For the lower $^2D$ term of a $d^3$ ion, when does second-order perturbation theory suffice? With only electrostatic repulsion in a single configuration, the seniority-3 state at $H_{33}$ is pushed down by the seniority-1 state through $|H_{13}|=3\sqrt{21}\,B\approx13.75B$. With $\delta=2B+2C$, half their unmixed separation, the simple formula is

$$E_-\approx H_{33}-\frac{H_{13}^2}{2\delta}.$$

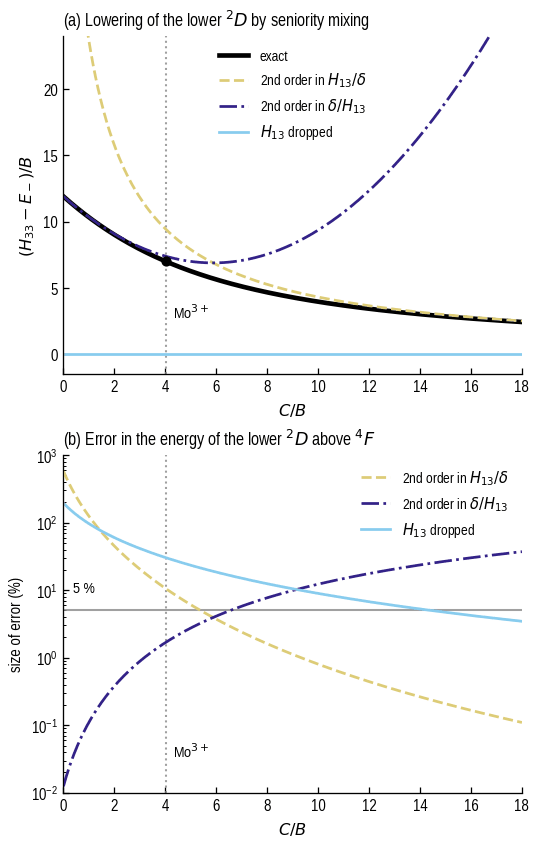

In panel (b), the yellow dashed curve crosses the grey 5% line at $C/B=5.4\pm0.2$. The coupling ratio there is

$$t=\frac{|H_{13}|}{\delta}=\frac{13.75}{2(1+5.4)}=1.07\pm0.04 .$$

The perturbation series converges only for $t\le1$. Its second-order truncation therefore still meets the 5% target slightly outside the region where the full series converges.

The yardstick explains this tolerance. Panel (b) measures the error against the excitation energy above $^4F$, most of which doesn't come from mixing. Go to the same $C/B$ in panel (a): the yellow curve stands about $1.4B$ above the black one. Divide that gap by the black curve's height, and the lowering itself turns out to be wrong by roughly a quarter.

To get the lowering within 5%, use the ratio of approximate to exact lowering, $\tfrac12\left(1+\sqrt{1+t^2}\right)$. Setting it to 1.05 gives $t=0.46$, or $C/B\approx14$.

On the plotted axis, which ends at 18, the formula is thus good to 5%

- for the term energy from $C/B\approx5.4$ upwards;
- for the mixing shift only from $C/B\approx14$ upwards.

Mo$^{3+}$, placed by Slater integrals from a calculated $4d$ orbital, lies below both limits. Follow its dotted line down panel (b) to see which expansion serves there instead. All these errors are relative to exact diagonalization of the two-state model, not to a measured spectrum.